# Sparsity of the linear-programming source

## Statement

A source has $N$ pixels with brightness $s_1,\dots,s_N$. The mask is fixed, and image quality is measured by $M$ quantities linear in the source,

$$q_i(s)=\sum_{j=1}^{N}a_{ij}s_j ,\qquad i=1,\dots,M .$$

The source is chosen to maximise the worst of them:

$$t^*=\max_s\ \min_i\ q_i(s)\quad\text{subject to}\quad \sum_j w_js_j=1,\qquad 0\le s_j\le u_j .\tag{1}$$

The premises are:

- the dose weights satisfy $w_j>0$;
- the caps satisfy $0<u_j\le\infty$, where $u_j=\infty$ means that the pixel has no cap;
- the caps admit the dose, $\sum_j w_ju_j\ge 1$.

A pixel is *bright* if $s_j>0$ and *free* if $0<s_j<u_j$. The row $i$, that is the vector $(a_{i1},\dots,a_{iN})$, is *active* at an optimal source if $q_i(s)=t^*$. Two rows are *different* if they differ as vectors.

**Theorem.** Problem (1) has an optimal source whose free pixels number at most the different active rows, and hence at most $M$.

- Without caps, free and bright mean the same, so this source has at most $M$ bright pixels.
- With caps, at most $M$ of its pixels lie strictly between zero and their cap. Each other pixel is dark or at its cap.

The theorem asserts that such an optimal source exists. It does not assert that each optimal source has this form.

## Why the problem is a linear program

Let light from different source pixels be mutually incoherent. Their intensities then add. If pixel $j$ at unit brightness gives the image $I_j(x,z)$ at position $x$ and defocus $z$, the whole source gives

$$I(x,z)=\sum_j s_jI_j(x,z).$$

The mask and the projection optics are fixed, so $I_j$ does not depend on $s$. An intensity at a fixed point, a difference of two such intensities, and an image slope at a fixed point are therefore linear in $s$.

Introduce a variable $t$ for the worst value. Problem (1) becomes

$$\text{maximise } t\quad\text{subject to}\quad \sum_j a_{ij}s_j\ge t\ \ (i=1,\dots,M),\quad \sum_j w_js_j=1,\quad 0\le s_j\le u_j .$$

The objective and all constraints are linear in $(s,t)$.

## Proof of the theorem

**An optimum exists.** If all caps are finite, the source $s_j=u_j/\sum_k w_ku_k$ satisfies the dose condition and the caps. If some $u_k=\infty$, the source with $s_k=1/w_k$ and all other pixels dark does so. The feasible set is thus not empty. It is closed, and it is bounded because $w_js_j\le 1$ gives $s_j\le 1/w_j$. The minimum of finitely many linear functions is continuous, so it attains its maximum $t^*$ on this set.

**Choice of the source.** The number of free pixels is an integer between $0$ and $N$. Among all optimal sources, consider those with the fewest free pixels. Among these, take a source $s$ with the largest number $D$ of different active rows. Since the worst quantity equals $t^*$, at least one row is active, so $D\ge1$. Let $F$ be the set of free pixels of $s$, and $|F|$ their number. The claim is $|F|\le D$.

**A direction of change.** Suppose instead that $|F|>D$. Look for changes $d_j$ of the free pixels and a number $\tau$ with

$$\sum_{j\in F}w_jd_j=0,\qquad \sum_{j\in F}a_{ij}d_j=\tau\quad\text{for each different active row } i .\tag{2}$$

These are $D+1$ homogeneous linear equations for $|F|+1$ unknowns. There are more unknowns than equations, so a solution other than zero exists. In it the $d_j$ do not all vanish, because $d=0$ would force $\tau=0$ through (2). Reversing the sign of the whole solution if necessary, take $\tau\ge0$. Set $d_j=0$ for pixels outside $F$, and consider the sources $s+\theta d$ with $\theta>0$. They all keep the dose.

**The case $\tau>0$ is impossible.** For small $\theta$ the free pixels remain within their bounds. Each active quantity rises to $t^*+\theta\tau$, and the inactive ones, which started above $t^*$, are still above it. The worst quantity would exceed $t^*$, contrary to the definition of $t^*$.

**The case $\tau=0$ is impossible.** Now the active quantities stay at $t^*$ for every $\theta$. Since $\sum_j w_jd_j=0$ with $w_j>0$ and $d\ne0$, some $d_j$ is negative. That pixel reaches zero at a finite $\theta$. Let $\theta_1>0$ be the first value at which a free pixel reaches zero or its cap. Let $\theta_2>0$ be the first value at which an inactive quantity falls to $t^*$, with $\theta_2=\infty$ if none does.

- If $\theta_1\le\theta_2$, the source $s+\theta_1d$ is feasible and no quantity is below $t^*$. It is optimal and has fewer free pixels than $s$, contrary to the choice of $s$.
- If $\theta_2<\theta_1$, the source $s+\theta_2d$ is optimal and has the same free pixels as $s$. The old active rows are still active and a further row has joined them. This row differs from the old ones, because equal rows have equal values at $s$. The number of different active rows has grown, again contrary to the choice of $s$.

Both cases fail, so $|F|\le D$. As there are $M$ rows in all, $D\le M$. $\blacksquare$

The unknown $\tau$ is what makes the bound $M$ and not $M+1$: it allows all active quantities to move together, and optimality then excludes an upward move.

## Consequences

**The bound cannot be lowered.** Let $N\ge M$, $w_j=1$, no caps, and let $q_i=s_i$ for $i=1,\dots,M$. Then $\sum_iq_i\le1$, so the worst quantity is at most $1/M$. Equality requires $s_1=\dots=s_M=1/M$, which has exactly $M$ bright pixels.

**Other optimal sources can be dense.** Without caps, if $a_{ij}=w_j=1$ for all $i$ and $j$, every feasible source gives $q_i=1$. A source with all $N$ pixels bright is then optimal, and so is a source with one bright pixel.

**Constants may be added.** If a quantity has the form $b_i+\sum_ja_{ij}s_j$, the dose condition turns it into $\sum_j(a_{ij}+b_iw_j)s_j$. The theorem applies with these new coefficients.

**Tied pixels count once.** If several source points are driven by one variable, for instance to keep the source mirror-symmetric, the theorem applies to the variables. The bound then counts tied groups.

## An upper bound that certifies an optimum

Let $y_i\ge0$ with $\sum_iy_i=1$, and put $g_j=\sum_iy_ia_{ij}$. A minimum does not exceed a weighted mean, so for every feasible source and every real $\mu$

$$\min_iq_i(s)\le\sum_jg_js_j=\mu+\sum_j(g_j-\mu w_j)s_j ,$$

where the dose condition was used. Bounding each term by its largest value for $0\le s_j\le u_j$ gives, for finite caps,

$$t^*\le\mu+\sum_ju_j\max(0,\,g_j-\mu w_j).\tag{3}$$

Without caps, choose $\mu=\max_j g_j/w_j$. No term in the sum over $(g_j-\mu w_j)s_j$ is then positive, and

$$t^*\le\max_j\frac{g_j}{w_j}.\tag{4}$$

A feasible source whose worst quantity equals the right-hand side of (3) or (4) is optimal.

## Numerical illustration: five pitches, three focus values

**Model.** Gratings of equal lines and spaces have the pitches $p_1,\dots,p_5$ from 260 nm to 360 nm in steps of 25 nm. The wavelength is $\lambda=$ 193 nm, the numerical aperture is $\mathrm{NA}=$ 0.6, and the focus values are $z=-Z,\,0,\,Z$ with $Z=$ 300 nm. The mask is thin, with amplitude transmission 1 in the spaces and 0 in the lines. Imaging is scalar, and defocus is the quadratic pupil phase $-\pi z\,\mathrm{NA}^2\rho^2/\lambda$, where $\rho$ is the pupil coordinate and the pupil edge is at $|\rho|=1$.

The source has 31 pixels. Pixel $j$ is a pair of points at $\pm\sigma_j$ on the axis perpendicular to the lines, driven by one variable $s_j$, the total brightness of the pair. The positions run from 0.3 to 0.90 in steps of 0.02. The dose condition is $\sum_js_j=1$, which fixes the clear-field intensity at 1.

For each pitch and focus, the quantity is the intensity at the space centre minus that at the line centre. This gives $M=5\cdot3=15$ quantities.

**Coefficients.** With $x=0$ at a space centre, the mask's Fourier coefficients are $c_0=1/2$ and $c_n=\sin(\pi n/2)/(\pi n)$ for $n\neq0$. Thus $c_{\pm1}=1/\pi$, and the other even orders vanish. Order $n$ from the point $\sigma$ arrives at $\rho=\sigma+n\nu$, where $\nu=\lambda/(p\,\mathrm{NA})$. For all pixels and pitches here,

$$\sigma\le1,\qquad \sigma+\nu>1,\qquad \nu-\sigma<1,\qquad 3\nu-\sigma>1 .$$

Hence orders 0 and $-1$ pass the pupil, and all other nonzero orders are blocked. Their phase difference at defocus $z$ is, up to sign,

$$\delta=\frac{\pi z\,\mathrm{NA}^2}{\lambda}\left[\sigma^2-(\sigma-\nu)^2\right]=\frac{\pi z\,\mathrm{NA}^2}{\lambda}\,\nu(2\sigma-\nu).$$

The interference term changes sign between $x=0$ and $x=p/2$, while the other terms cancel in the difference. The coefficient is therefore

$$a=4c_0c_{-1}\cos\delta=\frac{2}{\pi}\cos\delta .\tag{5}$$

The point $-\sigma$ gives the same value with order $+1$ in place of $-1$, so (5) holds for the pair.

**The two competing pitches.** Write $\beta=\pi Z\,\mathrm{NA}^2/\lambda=$ 1.758, and let $C_1(\sigma)$ and $C_5(\sigma)$ be the coefficients (5) at $z=\pm Z$ for the smallest and the largest pitch. They are equal where their phases are opposite:

$$\nu_1(\nu_1-2\sigma)=\nu_5(2\sigma-\nu_5)\quad\Longrightarrow\quad \sigma^*=\frac{\nu_1^2+\nu_5^2}{2(\nu_1+\nu_5)}=\text{ }$$ 

0.5465. This point lies between the neighbouring pixels $\sigma_a=$ 0.54 and $\sigma_b=$ 0.56.

Pixel position $\sigma$ is varied continuously in the plot of $C_1$ and $C_5$, with $\lambda=$ 193 nm, $\mathrm{NA}=$ 0.6 and $Z=$ 300 nm held fixed. The curves cross at $\sigma^*$, where $C_1$ is still rising and $C_5$ is already falling, so a shift of the source to either side improves one pitch at the expense of the other.

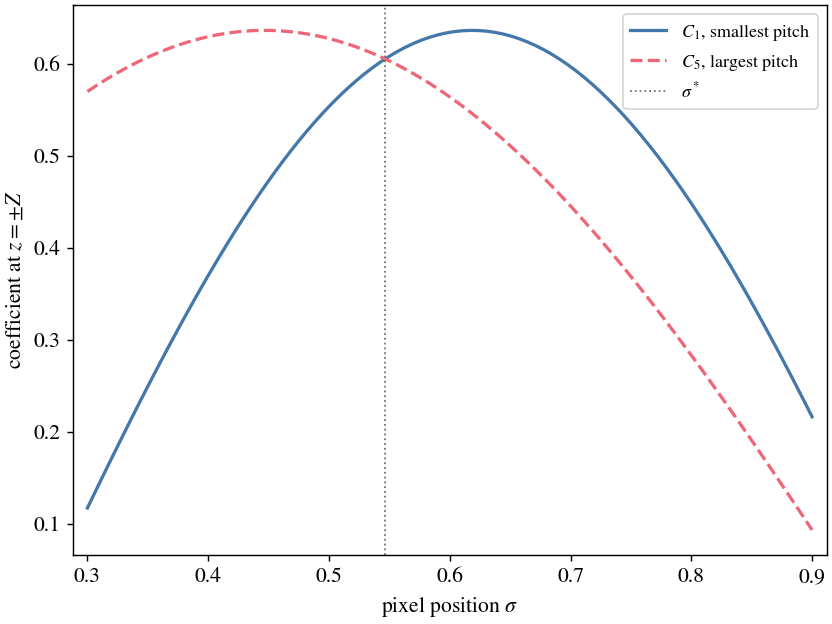

**Source without caps.** Let $\Delta=C_1-C_5$. Using these two pixels and making both pitches equally good requires $s_a+s_b=1$ and $s_a\Delta(\sigma_a)+s_b\Delta(\sigma_b)=0$, so

$$s_a=\frac{\Delta(\sigma_b)}{\Delta(\sigma_b)-\Delta(\sigma_a)},\qquad s_b=\frac{-\Delta(\sigma_a)}{\Delta(\sigma_b)-\Delta(\sigma_a)} .$$

The values are $s_a=$ 0.665 and $s_b=$ 0.335.

**Source with caps.** Let each pixel have the cap $u=$ 0.2. Put the four pixels from 0.52 to 0.58 at their cap, and let their neighbours $\sigma_A=$ 0.50 and $\sigma_B=$ 0.60 carry the remaining dose $R=1-4u$. With $S=u\sum\Delta(\sigma_j)$ over the four full pixels, equal quality of the two pitches gives

$$s_B=\frac{-S-R\,\Delta(\sigma_A)}{\Delta(\sigma_B)-\Delta(\sigma_A)},\qquad s_A=R-s_B .$$

The values are $s_A=$ 0.118 and $s_B=$ 0.0821, both strictly between zero and the cap.

**Quantities obtained.** At $z=0$ every quantity is $2/\pi=$ 0.6366. At $z=-Z$ and $z=Z$ the values coincide, because the cosine is even:

| Pitch (nm) | Without caps | With caps |
|---|---|---|
| 260 | 0.6052 | 0.6019 |
| 285 | 0.6346 | 0.6308 |
| 310 | 0.6330 | 0.6292 |
| 335 | 0.6203 | 0.6167 |
| 360 | 0.6052 | 0.6019 |

In both columns the smallest and the largest pitch share the worst value.

**Both sources are optimal.** For all pixels the phases in $C_1$ and $C_5$ are smaller than $\pi/2$ in magnitude. They are linear in $\sigma$, and the cosine is concave on that interval, so $C_1$ and $C_5$ are concave in $\sigma$. Form $g=yC_1+(1-y)C_5$ by placing the weights $y$ and $1-y$ on the corresponding rows at $z=Z$. Being concave, a function $g$ with equal values at two points is at least as large between them and at most as large outside them.

- Without caps, $y=$ 0.439 makes $g(\sigma_a)=g(\sigma_b)$. No pixel lies between these two, so $\max_jg_j=g(\sigma_a)$. This equals $s_ag(\sigma_a)+s_bg(\sigma_b)$, the common worst value. By (4) the source is optimal, with $t^*=$ 0.6052.
- With caps, $y=$ 0.440 makes $g(\sigma_A)=g(\sigma_B)=\mu$. The four full pixels have $g_j\ge\mu$, and the dark ones have $g_j\le\mu$. The right-hand side of (3) is then $\mu+u\sum(g_j-\mu)$ over the four full pixels. Since $s_A+s_B=1-4u$, this equals $\sum_jg_js_j$, the common worst value. The source is optimal, with $t^*=$ 0.6019.

**Count.** Four of the 15 rows are active in each case: two pitches at two focus values. Rows at $z=\pm Z$ are equal, so there are 2 different active rows. The source without caps has 2 bright pixels, and the source with caps has 2 free pixels. Both meet the theorem's bound by different active rows with equality, and both respect the bound $M=15$.